Student: To first order in its volume fraction, absorbed water of fixed shape raises the permittivity of a model porous film in proportion to that fraction. Why should the shape of the water matter?

Lecturer: Because the shape sets the field inside the water. Let k be the relative permittivity of the film, treated as a uniform effective host, and ε_w that of the water, with Δ = ε_w − k > 0. The water forms randomly oriented ellipsoids of total volume fraction w. Let k*(w) be the permittivity of the wet film and S = dk*/dw its slope at w = 0. The claim is

3kΔ/(ε_w + 2k) ≤ S ≤ Δ(2ε_w + k)/(3ε_w).

Spheres attain the left side. Oblate spheroids approach the right side as they flatten into thin discs. The order of limits is w → 0 at fixed shape, then flattening.

Student: Give me numbers.

Lecturer: Assume ε_w = 10 for confined water and k = 2.3 for the film. Then S lies between 3.64 and 5.72.

Student: But water enters a pore that held air, not "film".

Lecturer: In this model the pores are already smoothed into k. The water replaces a volume of that effective host, and w counts that volume.

ROUTE 1: THE FIELD INSIDE AN ELLIPSOID

Lecturer: Write ⟨·⟩ for a volume average. Since D/ε₀ equals kE in the host and kE + ΔE in the water,

⟨D⟩/ε₀ = k⟨E⟩ + wΔ⟨E⟩_water.

By definition ⟨D⟩/ε₀ = k*⟨E⟩. So S is Δ times the mean field in the water, taken along ⟨E⟩ and divided by its magnitude, as w → 0.

Student: And what field does one inclusion see?

Lecturer: The premise is that the inclusions are so far apart that each sees ⟨E⟩ as w → 0. A uniformly polarised ellipsoid has a uniform internal depolarising field. Along principal axis i, the excess polarisation ε₀ΔE_in,i produces the field −N_iΔE_in,i/k, where N_i ≥ 0 and N₁ + N₂ + N₃ = 1. Hence

E_in,i = ⟨E⟩_i − N_iΔE_in,i/k,
E_in,i = f(N_i)⟨E⟩_i, with f(N) = k/(k + NΔ).

For random orientation, the squared cosine between ⟨E⟩ and each axis averages to 1/3. Therefore

S = (Δ/3)[f(N₁) + f(N₂) + f(N₃)].

Student: That is a formula, not a bound. There are still two free shape parameters.

Lecturer: Compare f with two straight lines. First take its tangent at N = 1/3. With a = k + Δ/3,

f(N) − [k/a − kΔ(N − 1/3)/a²] = kΔ²(N − 1/3)²/[a²(k + NΔ)] ≥ 0.

Sum over the three axes. The linear terms cancel because the N_i add to 1, leaving Σf(N_i) ≥ 3k/a. Thus

S ≥ kΔ/a = 3kΔ/(ε_w + 2k).

Equality requires every N_i = 1/3, which is the sphere.

Now take the chord from N = 0 to N = 1:

[1 − NΔ/ε_w] − f(N) = N(1 − N)Δ²/[ε_w(k + NΔ)] ≥ 0.

The sum gives Σf(N_i) ≤ 3 − Δ/ε_w, so

S ≤ (Δ/3)(3 − Δ/ε_w) = Δ(2ε_w + k)/(3ε_w).

Equality requires each N_i to be 0 or 1, so one of them is 1 and the other two are 0. That is the thin-disc limit.

Student: I would have bet on needles. A needle along the field has no depolarisation at all.

Lecturer: Along one axis, yes. A long circular needle has N = (0, 1/2, 1/2), so

S = (Δ/3)[1 + 4k/(k + ε_w)],

which is 4.49 here. A disc has two axes free of depolarisation, and its slope is 5.72.

Averaging f(N_i) over the three axes gives the slope S, plotted here for spheroids with N₁ = N₂ = (1 − N₃)/2, at fixed ε_w = 10 and k = 2.3. The curve touches the lower bound at the sphere, N₃ = 1/3, and rises on both sides. At the needle end, N₃ = 0, it stops short of the upper bound, which it reaches only at the disc end, N₃ = 1.

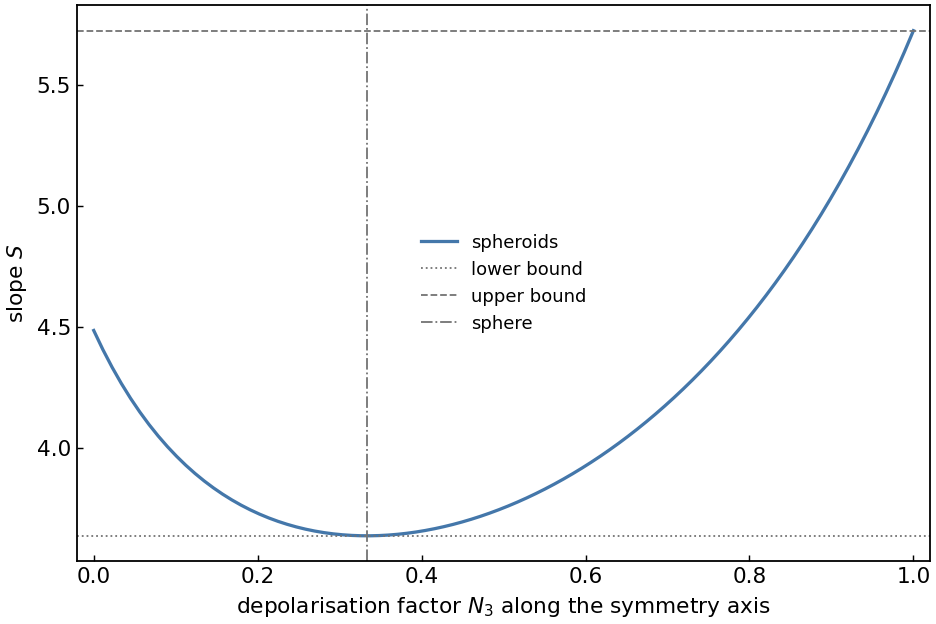

ROUTE 2: ENERGY AND TRIAL FIELDS

Student: Everything there rested on the ellipsoid formula. Can you get the bounds without it?

Lecturer: Yes, from energy. Take a large periodic cell whose effective permittivity is isotropic. Let χ = 1 in the water and 0 elsewhere, so ⟨χ⟩ = w and the local permittivity is κ = k + Δχ. For a unit average field u, Dirichlet's principle states

k* = min over g of ⟨κ|u + g|²⟩,

where g runs over periodic gradient fields of zero mean.

Let Γ be the orthogonal projection onto those fields. On a Fourier component p_q with q ≠ 0 it gives q(q·p_q)/|q|², and it removes the component q = 0. For three perpendicular unit vectors u_i define

s_i = ⟨|Γ(χu_i)|²⟩ = ⟨χu_i·Γ(χu_i)⟩.

Since Σ(q·u_i)²/|q|² = 1, Parseval's theorem gives

s₁ + s₂ + s₃ = ⟨χ²⟩ − ⟨χ⟩² = w(1 − w).

Student: So the shape drops out of the sum. Where is the upper bound?

Lecturer: Insert the trial field g = −cΓ(χu_i), with c a number:

k* ≤ k(1 + c²s_i) + Δ[w − 2cs_i + c²⟨χ|Γ(χu_i)|²⟩].

The last average covers the water alone, so it is at most s_i. Replace it by s_i and sum over i:

3k* ≤ 3k + 3wΔ + w(1 − w)(ε_w c² − 2cΔ).

The best choice is c = Δ/ε_w. Subtract 3k, divide by 3w and let w → 0:

S ≤ Δ − Δ²/(3ε_w) = Δ(2ε_w + k)/(3ε_w).

Student: A trial field in a minimum principle gives an upper bound. You can't get the lower one that way.

Lecturer: Not with a trial field, but with a trial polarisation. Let E = u_i + g for any allowed g, and let P be a positive number. In the water, |ΔE − Pu_i|² ≥ 0 gives

Δ|E|² ≥ 2Pu_i·E − P²/Δ.

Since ⟨g⟩ = 0 and ⟨χu_i·g⟩ = ⟨Γ(χu_i)·g⟩,

⟨κ|E|²⟩ ≥ k + 2Pw − P²w/Δ + ⟨k|g|² + 2PΓ(χu_i)·g⟩.

Completing the square shows that the last average is at least −P²s_i/k. The bound then holds for every g, including the minimiser. Sum over i, subtract 3k, divide by 3w and let w → 0:

S ≥ 2P − P²[1/Δ + 1/(3k)].

The right side is largest at P = 3kΔ/(ε_w + 2k), where it equals P. That is the lower bound.

Student: You have bounds, but do spheres and discs reach them by this route?

Lecturer: Check when the inequalities become equalities, with the inclusions far apart as w → 0. For a sphere of radius R, Γ(χu) = ∇φ with ∇²φ = ∇·(χu). The solution is

φ = u·r/3 inside, φ = R³u·r/(3r³) outside.

It is continuous, and its radial derivative jumps by −u·r/R at the surface, as the source requires. So Γ(χu) = u/3 in the water. Choose g = −PΓ(χu)/k, which makes the completed square vanish. The field in the water is then (1 − P/(3k))u, and for the best P,

Δ(1 − P/(3k)) = 3kΔ/(ε_w + 2k) = P.

So ΔE = Pu in the water, and the other square vanishes too. Spheres attain the lower bound.

For a thin disc with unit normal n, the source ∇·(χu) sits on two faces like the charge of a parallel-plate capacitor, and the edges take a vanishing share of the volume. In the limit Γ(χu) = χn(n·u), which is confined to the water, so replacing the last average by s_i costs nothing. The trial field in the water becomes u − (Δ/ε_w)n(n·u). Its tangential part equals that of u outside. Its normal part is k/ε_w times that of u, so the normal component of D is continuous. The trial field is therefore the true field, and discs approach the upper bound.

WHAT EACH ROUTE ASSUMES

Student: Then what did each route need?

Lecturer: Both take static fields, linear local response, scalar permittivities with ε_w > k > 0, an isotropic wet film and w → 0.

Route 1 also needs ellipsoidal inclusions, the uniform-field theorem for them, and inclusions far enough apart for each to see the average field.

Route 2 needs a periodic cell and Dirichlet's principle. Its two inequalities use neither ellipsoids nor wide separation. Separation enters when spheres and discs are shown to reach the bounds.

Student: So irregular patches of water obey the same limits?

Lecturer: Under the premises of route 2, yes.

Student: And if I know the rise in k but not the shape?

Lecturer: To first order in w, divide the rise by each slope. For an invented reading of 0.05 in this model, the linear law puts w between 0.874% for thin discs and 1.37% for spheres. Without the shape, the reading fixes an interval for the water content, not a value.